**Beside the reaction line: what $p_0$ means.**
Liquid boron oxide is the source, and water carries its boron into the gas:

$$\mathrm{B_2O_3(l)+H_2O(g)\rightleftharpoons 2\,HBO_2(g)},\qquad K=\frac{p^2}{p_w}.$$

Here $p$ is the metaboric acid pressure and $p_w$ the water pressure at equilibrium. The water comes from injected hydrogen, taken as fully oxidised by excess oxygen. Then $p_0$ is the pressure which this water would have at the furnace temperature before any of it reacts with the oxide.

The premises are ideal gases, a fixed gas volume $V$ at uniform temperature $T$, no metaboric acid at the start, no other reaction of either vapour, and liquid oxide of unit activity that remains present. Each mole of water consumed takes one mole of oxide, so an initial oxide amount above $p_0V/(RT)$ ensures that some liquid remains.

**Beside the solution: where the 16 comes from.**
Two molecules of acid replace one of water, hence $p_w=p_0-p/2$. The equilibrium condition becomes

$$p^2+\tfrac12Kp-Kp_0=0,$$

and its positive root is

$$p=\frac{\sqrt{K^2+16Kp_0}-K}{4}=\frac{4p_0}{1+\sqrt{1+16p_0/K}}.$$

The second form follows on multiplying numerator and denominator by $\sqrt{K^2+16Kp_0}+K$. It avoids the subtraction of nearly equal numbers when $K\gg p_0$.

**Beside $K$: it is a pressure.**
One gas molecule becomes two, so $K$ equals the dimensionless equilibrium constant times the standard pressure. With three pressures in the problem, dimensional analysis leaves one function of one ratio:

$$\frac{p}{p_0}=f(\kappa),\qquad \kappa=\frac{K}{p_0}.$$

Any power law must therefore have the form $p\propto K^a p_0^{1-a}$. The chemistry sets $a$. Let $x=p/(2p_0)$ be the fraction of water converted. The equilibrium condition then reads $\kappa=4x^2/(1-x)$, and logarithmic differentiation gives the local exponents

$$\left(\frac{\partial\ln p}{\partial\ln K}\right)_{p_0}=\frac{1-x}{2-x},\qquad
\left(\frac{\partial\ln p}{\partial\ln p_0}\right)_K=\frac{1}{2-x}.$$

They add to one, as the dimensions require.

**Beside "$K\ll p_0$": water in excess.**
This regime is reached by small $K$ at fixed $p_0$, or by large $p_0$ at fixed $K$. Taking $16Kp_0$ out of the root and expanding gives

$$p=\sqrt{Kp_0}-\frac K4+\frac{K^{3/2}}{32\sqrt{p_0}}+\dots$$

The leading correction comes from the $-K$ outside the root, and its relative size is $\tfrac14\sqrt{K/p_0}$. Both exponents tend to $1/2$.

**Beside "$K\gg p_0$": water used up.**
This regime is reached by large $K$ at fixed $p_0$, or by small $p_0$ at fixed $K$. Expanding the root in $16p_0/K$ to second order gives

$$p=2p_0-\frac{8p_0^2}{K}+\dots$$

The relative correction is $-4p_0/K$. The exponent of $K$ tends to 0 and that of $p_0$ to 1: the injected amount now sets the acid pressure.

**Beside "passing from … to": where the crossover lies.**
The two limiting laws meet at $K=4p_0$. Half the water is converted earlier, at $K=2p_0$.

Both laws are upper bounds, because $p/\sqrt{Kp_0}=\sqrt{1-x}$ and $p/(2p_0)=x$. Since $x$ rises with $\kappa$, the fractional shortfall from the lower of the two laws is greatest where they meet. There $x=(\sqrt5-1)/2$, or 0.618.

For a permitted fractional shortfall $\delta$, the square-root law serves when

$$\kappa\le\frac{4[1-(1-\delta)^2]^2}{(1-\delta)^2},$$

and the linear law when $\kappa\ge4(1-\delta)^2/\delta$. With $\delta=$ 0.1 these bounds are 0.178 and 32.4.

**Beside the furnace setting: numbers at 800 °C.**
Consider a model source for a shallow p-type predeposition, with assumed $K=$ 0.2 Pa and assumed reaction enthalpy $\Delta H=$ 300 kJ/mol. The laws meet at $p_0=K/4=$ 0.0500 Pa. For the chosen $\delta$, the square-root law serves above 1.12 Pa and the linear law below 0.00617 Pa.

The crossover from the linear law to the square-root law appears when $p$ is plotted against $p_0$ at fixed $K=$ 0.2 Pa. The full solution stays below both laws, following the linear one at small $p_0$ and the square-root one at large $p_0$. It falls furthest below the lower of the two, as a fraction, where they meet at $p_0=$ 0.0500 Pa.

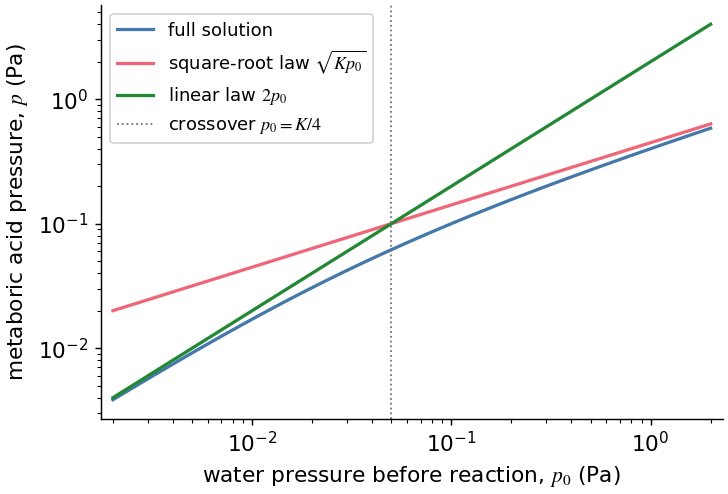

A temperature error changes $K$ through van 't Hoff's law, $d\ln K/dT=\Delta H/(RT^2)$. At fixed injected amount it also changes $p_0\propto T$. Weighting both changes with the local exponents gives

$$\frac{d\ln p}{dT}=\frac{1}{T}\,\frac{(1-x)\,\Delta H/(RT)+1}{2-x}.$$

The first and last rows use assumed injected pressures; the middle row is the crossover.

| $p_0$ (Pa) | $p$ (Pa) | $\sqrt{Kp_0}$ (Pa) | $2p_0$ (Pa) | $x$ | $d\ln p/dT$ (% per K) |
|---|---|---|---|---|---|
| 0.001 | 0.00196 | 0.0141 | 0.00200 | 0.981 | 0.151 |
| 0.0500 | 0.0618 | 0.100 | 0.100 | 0.618 | 0.933 |
| 1000 | 14.1 | 14.1 | 2000 | 0.00705 | 1.61 |

In this model, the source with excess water is the most sensitive of the three to temperature. The source with scarce water is the least sensitive, but its acid pressure follows the injected amount almost in proportion, with exponent 0.981 against 0.502 in the last row.